HCl blocking sites during HfCl₄ growth of hafnia: how much Hf uptake is lost

What I want is the Hf uptake of one saturated HfCl₄ pulse when part of the HCl made by the surface reaction settles on the surface and takes reactive sites out of use. I count sites first, then check the count against rate equations, and then let the blocking probability vary with coverage.

1. Premises and notation

All densities are per unit area of a flat surface, and they are large enough to be treated as continuous. At the start of the HfCl₄ pulse the surface carries N reactive hydroxyl sites, written OH*. During the pulse I follow

n = density of free OH* sites,
c = density of chemisorbed Hf,
q = density of sites blocked by HCl.

The starting values are n = N, c = 0 and q = 0. I write c_M for the value of c at the end of the pulse.

(P1) Each Hf binds by ligand exchange with s hydroxyls, where s is 1, 2 or 3:

HfCl₄(g) + s OH* → (O*)ₛHfCl₄₋ₛ + s HCl.

Each exchanged hydroxyl gives up one H and each departing ligand is one Cl, so s consumed sites go with s molecules of HCl.

(P2) A fraction b of the released HCl readsorbs, with 0 ≤ b ≤ 1. Each readsorbed molecule stays intact and holds one OH* that was still free. The other fraction, 1 − b, leaves with the gas.

(P3) The blocking is irreversible for the whole HfCl₄ pulse and the purge after it. A blocked site does not react with HfCl₄, and blocking releases no further HCl.

(P4) No other process consumes or creates sites during the pulse, and chemisorbed Hf does not desorb.

(P5) The pulse is long enough to use up all free sites, so n = 0 at the end.

2. The site balance

By P1 to P4 every original site is in one of three states: free, consumed by Hf, or blocked by HCl. Therefore

N = n + s c + q.  (1)

By P1 the HCl released up to a given moment is s c. By P2 a fraction b of it has blocked one site per molecule:

q = b s c.  (2)

I put (2) into (1):

N = n + s c + b s c = n + s(1 + b)c.  (3)

One Hf thus costs s(1 + b) sites: s for its own bonds and sb for the HCl it sends back to the surface. At the end n = 0 by P5, and (3) gives

c_M = N/[s(1 + b)].  (4)

The reference is the same surface with the same s and no readsorption. Setting b = 0 in (4) gives c₀ = N/s. The relative loss of uptake is

L = (c₀ − c_M)/c₀ = 1 − 1/(1 + b) = b/(1 + b).  (5)

The blocked fraction of the original sites follows from (2) and (4):

q/N = b s c_M/N = b/(1 + b) = L.  (6)

So the relative loss of Hf equals the share of sites that ends up under HCl. The derivative dL/db = 1/(1 + b)² is positive, so L rises steadily from 0 at b = 0 to 1/2 at b = 1. Even if every released HCl blocks a site, half of the reference uptake remains.

If P5 is relaxed and a density n_f of free sites is left over, (3) gives c_M = (N − n_f)/[s(1 + b)]. With the same n_f in the reference case, the factor N − n_f cancels in the ratio c_M/c₀, and (5) is unchanged.

3. Why the loss is b/(1 + b) and not b

A tempting first estimate starts from the reference uptake c₀ = N/s. That uptake releases N molecules of HCl per area, of which bN block sites, and the loss would seem to be b. But the blocked sites bind no Hf, so less HCl is released than assumed, and fewer sites are blocked.

I can carry this correction through by iteration. Let y_j be the j-th estimate of c_M/c₀, with y₀ = 1. An uptake y_j c₀ releases s y_j c₀ = y_j N molecules of HCl, which block b y_j N sites. The sites left for Hf number N(1 − b y_j), so

y_{j+1} = 1 − b y_j.

Repeated substitution gives

y_j = 1 − b + b² − … + (−b)^j.

For b < 1 this geometric series converges to 1/(1 + b), in agreement with (4). The estimate L = b is the series cut after its second term. For b = 1 the iteration alternates between 1 and 0, while the balance (3) still gives 1/2 directly.

4. The same result from rate equations

The balance does not mention a rate law, so I check that the kinetics cannot change the end point. Let Hf bind at a rate r(n) that is continuous, positive for n > 0 and zero at n = 0:

dc/dt = r(n).

Each Hf removes s(1 + b) free sites, so for constant b

dn/dt = −s(1 + b) r(n).

The free-site density n falls as long as it is positive, and it is bounded below by zero, so it tends to a limit. At a positive limit the rate r would stay positive and n would keep falling at a finite rate, which contradicts the limit. Hence n → 0. Dividing the two rate equations gives

dn/dc = −s(1 + b),

and integration from (n, c) = (N, 0) to (0, c_M) returns (4) for every such r(n).

Two explicit cases show this.

First order, r = kn, with k constant at fixed HfCl₄ pressure:

n(t) = N exp[−s(1 + b)kt],

c_M = ∫₀^∞ k n dt = kN/[s(1 + b)k] = N/[s(1 + b)].

Second order with s = 2, r = kn²:

dn/dt = −2(1 + b)k n², so n(t) = N/[1 + 2(1 + b)kNt],

c_M = ∫₀^∞ k n² dt = kN²/[2(1 + b)kN] = N/[2(1 + b)].

Both end points agree with (4).

The first-order case also gives the shape of the saturation curve:

c(t) = {N/[s(1 + b)]} {1 − exp[−s(1 + b)kt]}.

Its initial slope is kN, which does not contain b. Its time constant is 1/[s(1 + b)k], which is shorter than the reference value by the factor 1/(1 + b). In this model, blocking leaves the start of the curve unchanged and makes it level off earlier and lower. An early plateau is therefore no evidence that the uptake has reached N/s.

5. When the blocking fraction changes during the pulse

A released HCl needs a free site to block, and free sites become scarce as the pulse proceeds. I therefore replace the constant b by a function b(n). For a small step dc the blocked density grows by dq = b(n) s dc, and the balance (1) gives

dn = −s dc − dq = −s[1 + b(n)] dc.

I solve for dc and integrate from n = N down to n = 0:

c_M = (1/s) ∫₀^N dn/[1 + b(n)].  (7)

Now I define the average over all HCl released in the pulse:

b̄ = (1/c_M) ∫₀^{c_M} b dc.

The final blocked density is then q = s b̄ c_M. With n = 0, the balance (1) reads N = s c_M + s b̄ c_M, hence

c_M = N/[s(1 + b̄)], L = b̄/(1 + b̄).  (8)

Equations (4) and (5) therefore survive a varying blocking probability, provided b means the fraction of all HCl released during the pulse. The fraction found at the start of the pulse is a different quantity.

To see the difference I take a simple competition. Let x = n/N. An HCl molecule near the surface escapes with rate w_e or blocks a site with rate w_b x, and x does not change appreciably while its fate is decided. With κ = w_b/w_e, the probability of blocking is

b(x) = w_b x/(w_e + w_b x) = κx/(1 + κx).

Then

1 + b(x) = (1 + 2κx)/(1 + κx).

With dn = N dx, equation (7) becomes

c_M/c₀ = ∫₀¹ (1 + κx)/(1 + 2κx) dx.

I split the integrand as

(1 + κx)/(1 + 2κx) = 1/2 + (1/2)/(1 + 2κx),

which is confirmed by bringing the right side to a common denominator. Integrating term by term,

c_M/c₀ = 1/2 + ln(1 + 2κ)/(4κ),

L = 1/2 − ln(1 + 2κ)/(4κ).  (9)

At the start x = 1, and the initial fraction is b_i = κ/(1 + κ), or κ = b_i/(1 − b_i). For κ > 0 and x < 1 the blocking probability lies below b_i, so the loss (9) is smaller than b_i/(1 + b_i).

For small κ the expansion ln(1 + 2κ) = 2κ − 2κ² + … turns (9) into L = κ/2 to first order. Inserting b_i into the constant-fraction formula would give κ to first order, which is twice as much. The initial fraction thus overstates the loss by a factor that tends to 2 for weak blocking.

A given blocking fraction costs more Hf as the average over the pulse, with L = b/(1 + b), than as the initial value b_i of the competition law, with L from (9). The plot shows both losses against that fraction; neither depends on N or s. The two curves separate from the start and come together again near L = 1/2 as the fraction approaches 1.

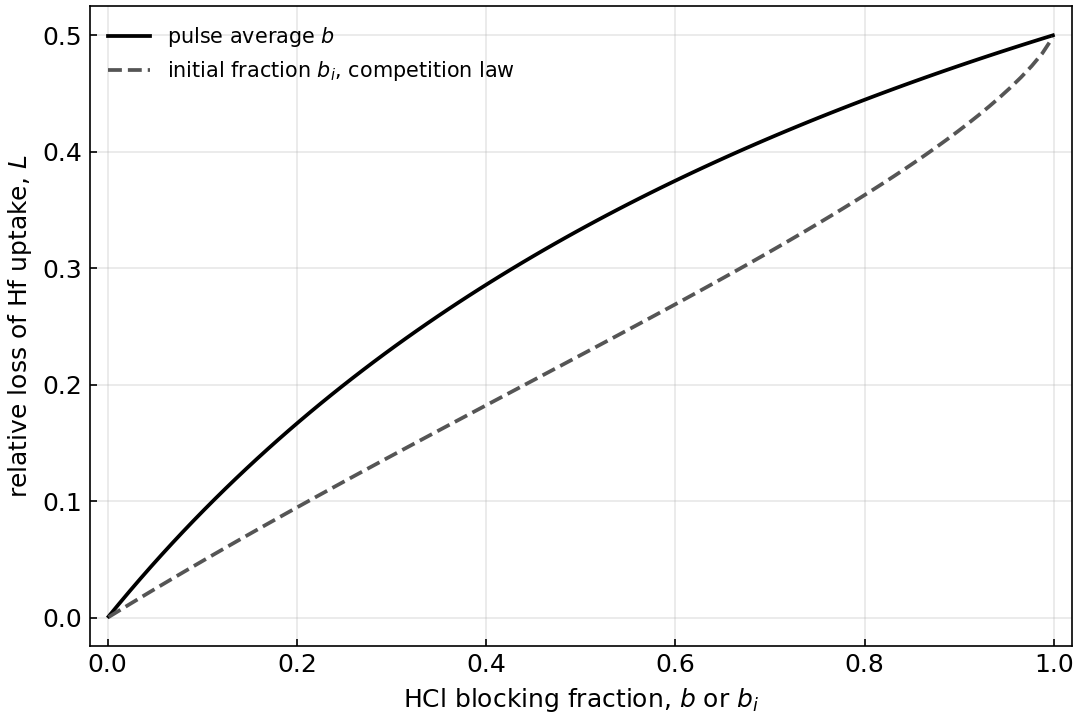

6. Separating s from b

With N known, the uptake gives the product s(1 + b) by (4), which does not always fix s and b: N/c_M = 3, for example, fits both s = 2, b = 1/2 and s = 3, b = 0. The escaped HCl removes the ambiguity. Here b again means the average over the pulse.

Per Hf, the surface loses

A = N/c_M = s(1 + b)

sites, and the gas receives

E = s(1 − b)

molecules of HCl. Adding and subtracting these expressions gives A + E = 2s and A − E = 2sb, so

s = (A + E)/2, b = (A − E)/(A + E).  (10)

Per area, the escaped HCl is

E c_M = N(1 − b)/(1 + b).

Without readsorption it would be N. Its relative deficit is

1 − (1 − b)/(1 + b) = 2b/(1 + b) = 2L.

One L comes from HCl that was never made, and the other from HCl that was made and stayed on the surface.

The mass gained in the HfCl₄ pulse reacts differently, because the blocking HCl has mass of its own. Let m_P be the mass of one HfCl₄ and m_H that of one HCl. Each Hf brings in m_P and sends away s(1 − b) molecules of HCl, so after the purge and before the water pulse the gain per area is

Δm = c_M[m_P − s(1 − b)m_H].  (11)

For b = 0 it is Δm₀ = c₀(m_P − s m_H). I write m₀ = m_P − s m_H. The bracket in (11) is then m₀ + s b m_H, and

1 − Δm/Δm₀ = 1 − (m₀ + s b m_H)/[(1 + b)m₀]

= [(1 + b)m₀ − m₀ − s b m_H]/[(1 + b)m₀]

= L(1 − s m_H/m₀).  (12)

The relative mass deficit is smaller than the relative Hf deficit. Reading the former as the latter would understate the blocking.

7. Numerical illustration: one HfCl₄ pulse on a model hydroxylated hafnia surface

The surface parameters are assumed, so the results belong to the model. I assume N = 6 OH* per nm², s = 2 and a pulse-averaged blocking fraction b = 0.2.

Without readsorption the uptake would be

c₀ = N/s = 3 Hf per nm².

With readsorption, (4) gives

c_M = N/[s(1 + b)] = 2.50 Hf per nm².

The relative loss is L = b/(1 + b) = 16.7 %.

The site count closes: Hf consumes s c_M = 5 sites per nm², HCl blocks b s c_M = 1 per nm², and the sum is the N I started with.

To convert uptake into thickness I assume that all Hf stays in the film, that every cycle starts with the same N, and that the film holds ρ = 27 Hf per nm³. The growth per cycle is c_M/ρ = 0.0926 nm, compared with c₀/ρ = 0.111 nm without blocking.

The escaped HCl amounts to s(1 − b)c_M = 4 molecules per nm². Its deficit relative to N is 33.3 %, which is 2L.

For the mass gain I use atomic masses of 178.49 amu for Hf, 35.45 amu for Cl and 1.008 amu for H. Equation (11) gives Δm = 1.09 × 10⁻⁷ g/cm², and the relative mass deficit is 11.8 %. This is below L, as (12) requires.

Finally, suppose the same value 0.2 described the start of the pulse and the competition law of section 5 held from there on. Then κ = b_i/(1 − b_i) = 0.250, the pulse average falls to b̄ = 0.104, and the loss is 9.45 % instead of 16.7 %. For the pulse-averaged fraction assumed at the outset, the Hf uptake is 2.50 per nm².